# How much carbon can nitride and oxide carry away?

A fluorocarbon plasma puts carbon on the surface that it etches. The solid can take part of this carbon away: a released oxygen atom can leave as CO, and a released nitrogen atom as HCN or FCN. Each of these molecules holds one carbon atom. The **carbon-removal capacity per etched depth** is the number of carbon atoms that the released O or N can carry off, per unit area and unit depth, when each of them takes one carbon.

This guide compares silicon nitride of density 2.6 g/cm³ with thermal oxide. Two tiny columns of solid are enough to obtain the capacity ratio and to find out what a thicker carbon film on the nitride proves. Cover the text below each **Predict** line until you have an answer.

## 1. Build the two columns

Take one column of $\mathrm{SiO_2}$ and one of $\mathrm{Si_3N_4}$, both with footprint $A$. Each column is a stack of cells, and each cell holds one formula unit. The label $j$ stands for O (the oxide column) or N (the nitride column), and

- $\rho_j$ is the mass density and $m_j$ the mass of one formula unit, so the molar mass is $M_j=N_A m_j$;
- $\nu_j$ is the number of carbon-carrying atoms per formula unit: $\nu_O=2$ and $\nu_N=4$;
- $h_j$ is the height of a cell.

A cell has mass $m_j$ and volume $Ah_j$, hence

$$h_j=\frac{m_j}{\rho_j A}.$$

**Predict:** the nitride cell carries twice as many useful atoms as the oxide cell. Is its capacity per depth also twice as large?

The cell heights differ, so the count must be divided by the height. Per unit area and unit depth, the capacity is

$$n_j=\frac{\nu_j}{A h_j}=\frac{\nu_j\rho_j}{m_j}.$$

The footprint has cancelled. The capacity ratio is

$$R=\frac{n_N}{n_O}=\frac{4\rho_N/M_N}{2\rho_O/M_O}.$$

No etch rate appears, because both capacities refer to the same depth. Capacities per unit *time* have this same ratio if the two etch rates are equal.

## 2. Put in the densities

The nitride density is given. For the oxide column, take an assumed density of 2.2 g/cm³. For comparison, take a dense nitride with an assumed density of 3.1 g/cm³. The atomic masses are 28.085 amu for Si, 14.007 amu for N and 15.999 amu for O.

**Predict:** the capacity is proportional to density. Will the lighter nitride keep the lead that the dense one has over the oxide?

| Solid | Density (g/cm³) | Capacity (carbon atoms per nm³) | Ratio to oxide |
|---|---|---|---|
| Oxide | 2.2 | 44.1 | 1 |
| Lighter nitride | 2.6 | 44.6 | 1.01 |
| Dense nitride | 3.1 | 53.2 | 1.21 |

Most of the lead is gone. The dense nitride exceeds the oxide by 21 percent, the lighter one by 1.2 percent. These percentages belong to the model densities.

Setting $R=1$ gives the nitride density at which the two capacities are equal:

$$\rho^*=\rho_O\frac{M_N}{2M_O}.$$

Here $\rho^*$ is 2.57 g/cm³, just below the given nitride density. Keep this threshold in mind, since the meaning of a thicker film will depend on it.

## 3. Let carbon arrive and leave

A capacity says what the solid *could* remove. To connect it with a film, follow the carbon on one column under these premises:

1. Carbon sticks at a constant flux $J$, counted in atoms per area and time.
2. Ions and fluorine remove film carbon at the rate $kc$, where $c$ is the number of carbon atoms on the column and $k$ is a constant.
3. The solid recedes at speed $v$, one cell at a time. A cell therefore leaves after each interval $\tau_j=h_j/v$.
4. At that instant its N or O atoms take away $q_j=p_j\nu_j$ carbon atoms. Here $p_j$ is the mean number of carbon atoms removed per released N or O, with $0\le p_j\le1$. Silicon leaves without carbon.
5. $J$, $k$ and $v$ are the same for both columns.

The number $c$ is an average over many identical columns with the same timing, so it need not be an integer. Complete removal means $p_j=1$.

Between two departures, the carbon balance is

$$\frac{dc}{dt}=JA-kc.$$

Let $c_+$ be the content just after a departure, at $t=0$. Dropping the label $j$ for the moment, the solution is

$$c(t)=\frac{JA}{k}+\left(c_+-\frac{JA}{k}\right)e^{-kt}.$$

**Predict:** in a repeating cycle, what must $c(\tau)-q$ equal?

It must equal $c_+$, the content with which the cycle began. Solving $c(\tau)-q=c_+$ gives

$$c_+=\frac{JA}{k}-\frac{q}{1-e^{-k\tau}}.$$

Just before the departure the content is $c_++q$. The cycle thus has the shape of a saw: a smooth rise by $q$, then a drop by $q$.

The solution requires $c_+\ge0$, for otherwise the column would give away carbon that it lacks. This condition can be written

$$\frac{JA}{k}\left(1-e^{-k\tau}\right)\ge q.$$

The left side is the content that an initially bare column collects in one interval. When the condition holds, a column can start bare and still supply $q$ at its first departure.

Does such a column reach the repeating cycle? Let $\delta_m$ be the difference between the content after departure $m$ and $c_+$. Both contents obey the same linear equation and lose the same $q$, so

$$\delta_{m+1}=e^{-k\tau}\delta_m.$$

The difference shrinks by the same factor each time and tends to zero.

## 4. Average over the saw

**Predict:** the nitride column drops in larger steps than the oxide column when both have $p=1$. Will the step size remain in the time-averaged content?

Average $c(t)$ over one cycle:

$$\bar c=\frac1\tau\int_0^\tau c(t)\,dt
=\frac{JA}{k}-\frac{q}{1-e^{-k\tau}}\,\frac{1-e^{-k\tau}}{k\tau}
=\frac{JA}{k}-\frac{q}{k\tau}.$$

The exponentials cancel. Now restore the label and insert $q_j/\tau_j=p_j\nu_jv/h_j=p_jn_jvA$:

$$\frac{\bar c_j}{A}=\frac{J-p_jn_jv}{k}.$$

The step size has dropped out, leaving the removal per unit time, $p_jn_jv$. The mean content is therefore fixed by the capacity per depth $n_j$, the fraction $p_j$ of it that is used, and the etch rate $v$. This holds for any ratio of cell time to film lifetime $1/k$, as long as $c_+\ge0$.

If the film has carbon number density $n_C$, its mean thickness is

$$d_j=\frac{\bar c_j}{A n_C}.$$

With the same $n_C$ on both columns, the thicker film is the one with more carbon.

## 5. Run the model

The following parameters are assumed:

- footprint $A$ = 0.1 nm²;
- etch rate $v$ = 3 nm/s;
- carbon flux $J$ = 200 atoms per nm² and second;
- loss constant $k$ = 0.5 per second;
- film carbon density $n_C$ = 50 atoms per nm³;
- for the case of incomplete removal, $p_N$ = 0.8.

The oxide column has $p_O=1$. Its cell is 0.454 nm high and lasts 0.151 s. The nitride cell is 0.896 nm high and lasts 0.299 s.

**Predict:** with complete removal on both columns, which film is thicker? What happens when $p_N$ falls to 0.8?

| Column | $p_j$ | $c_+$ | $c_++q_j$ | $\bar c_j$ | Thickness (nm) |
|---|---|---|---|---|---|
| Oxide | 1 | 12.5 | 14.5 | 13.5 | 2.71 |
| Nitride | 1 | 11.2 | 15.2 | 13.2 | 2.64 |
| Nitride | 0.8 | 16.9 | 20.1 | 18.6 | 3.71 |

With complete removal the nitride film is the thinner one, by 0.065 nm. With incomplete removal the order is reversed. All three values of $c_+$ are positive, so the cycles are allowed.

## 6. What does a thicker film on nitride prove?

Suppose that the film on nitride is found to be thicker, with premises 1 to 5 in force and $n_C$ equal on both columns.

**Predict:** which inequality between $p_N$ and $p_O$ follows?

Subtract the two mean contents:

$$\frac{\bar c_N-\bar c_O}{A}=\frac{v}{k}\left(p_On_O-p_Nn_N\right).$$

Since $v$ and $k$ are positive, a thicker nitride film means

$$p_N<\frac{p_O}{R}\le\frac1R.$$

There are two cases.

**If $R\ge1$**, then $1/R\le1$ and the inequality gives $p_N<1$. Nitrogen has removed less than one carbon per atom. This is the desired conclusion, and it needs no separate measurement of $p_O$.

**If $R<1$**, the conclusion fails. Put $p_N=p_O=1$: the difference above is then positive, so the nitride film is thicker although removal is complete on both columns.

For the model densities, $1/R$ is 0.988. The nitride lies in the first case, and a thicker film does imply incomplete removal by nitrogen. The margin is small: lowering the nitride density by 1.2 percent brings it to $\rho^*$, and any further decrease puts it in the second case. For the dense nitride, the corresponding decrease is 17 percent.

The converse does not follow. A thinner film on nitride means $p_N>p_O/R$, which values of $p_N$ below 1 can satisfy when $p_O<R$.

The mean film thickness on nitride is plotted against the nitride density $\rho_N$ for $p_N=1$ and $p_N$ = 0.8, with the oxide film at $p_O=1$ as a horizontal line; the oxide density is 2.2 g/cm³, and $J$, $k$, $v$ and $n_C$ keep their values from section 5. Below $\rho^*$ the nitride film is thicker than the oxide film even with complete removal, whereas above $\rho^*$ complete removal always leaves it thinner. The curve for incomplete removal also falls below the oxide line, but only at densities above 3.21 g/cm³, where a thinner film does not prove complete removal.

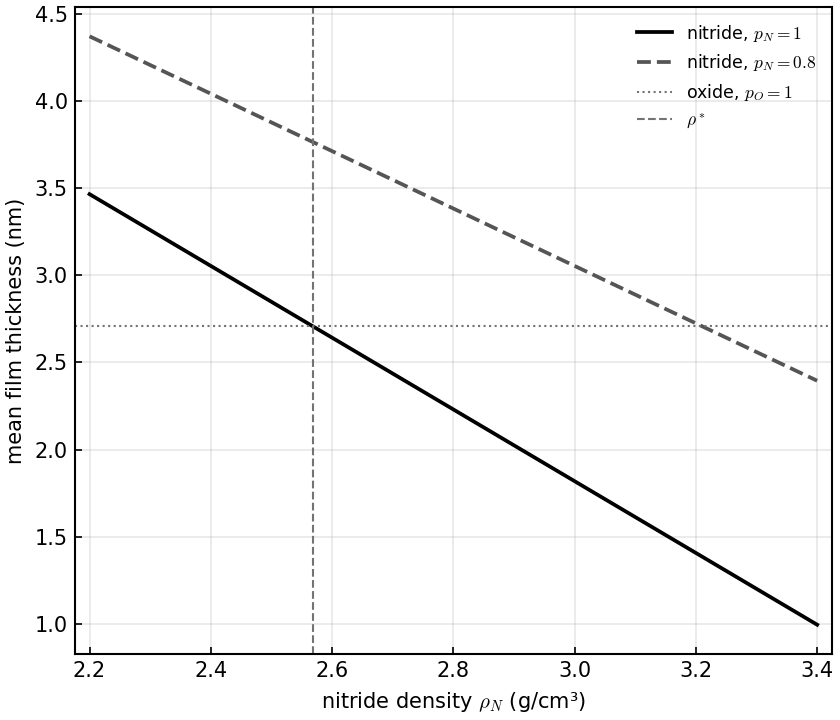

## 7. Compare with the general statement

The two columns used a footprint, cells and a linear loss. Which of these does the result need?

**The capacity ratio.** For a uniform solid, the number density of N or O is $\nu_jN_A\rho_j/M_j$. With one carbon per such atom, this is the capacity per depth. The columns give the same expression, because $m_j=M_j/N_A$. The agreement is an identity and holds for every footprint.

**The film order.** Replace the cells by a smooth recession, and let $x$ be the carbon content per area. Let the loss be any continuous, strictly increasing function $g(x)$, the same on both solids. A steady film obeys

$$J=p_jn_jv+g(x_j).$$

**Predict:** must $g$ be known to decide which film holds more carbon?

No. Since $g$ increases, $x_N>x_O$ is equivalent to $g(x_N)>g(x_O)$, and therefore to $p_Nn_N<p_On_O$. This is the inequality found with the columns. The linear choice $g(x)=kx$ reproduces their mean content exactly.

**The etch rate.** Now let the rates be $v_N$ and $v_O$. The same argument gives, for a thicker nitride film,

$$p_N<\frac{p_O}{R}\,\frac{v_O}{v_N}.$$

If nitride etches more slowly, the bound moves up. With complete removal on both solids, the nitride film is thicker as soon as $v_N/v_O<1/R$. The inference from film thickness therefore needs the rates as well as the densities.

## 8. Test yourself

**Problem 1.** Replace the lighter nitride by the dense one, with $p_N=1$ and the other parameters unchanged. Find the film thickness and the bound on $p_N$ that a thicker film would imply.

*Answer.* The mean content formula gives a thickness of 1.61 nm, against 2.71 nm on oxide. A thicker film than on oxide would imply $p_N$ below 0.828.

**Problem 2.** In a made-up reading, the film on the lighter nitride is $r$ = 1.3 times as thick as that on oxide. Take $p_O=1$ and the parameters of section 5. Find $p_N$.

*Answer.* Write $J-p_Nn_Nv=r(J-n_Ov)$ and solve:

$$p_N=\frac{r\,n_Ov-(r-1)J}{n_Nv}.$$

The result is 0.836. The order of the two films already bounds $p_N$ without $J$; its value requires $J$.

**Problem 3.** Let the lighter nitride etch at 0.9 times the oxide rate, with complete removal on both columns. Which film is thicker?

*Answer.* The removal per unit time on nitride, relative to oxide, is $Rv_N/v_O$ = 0.911. This is below 1, so the nitride film is thicker: 3.18 nm against 2.71 nm. Here the thicker film comes from the slower etch, while each nitrogen atom still removes one carbon.

## Summary

Per etched depth, the capacity ratio of nitride to oxide is $R=(4\rho_N/M_N)/(2\rho_O/M_O)$. It is 1.01 for the nitride of 2.6 g/cm³ and the assumed oxide density. At equal carbon supply, film-loss law, film density and etch rate, a thicker film on nitride implies $p_N<1/R$. This proves incomplete carbon removal by nitrogen when $R\ge1$, that is, when $\rho_N\ge\rho^*$.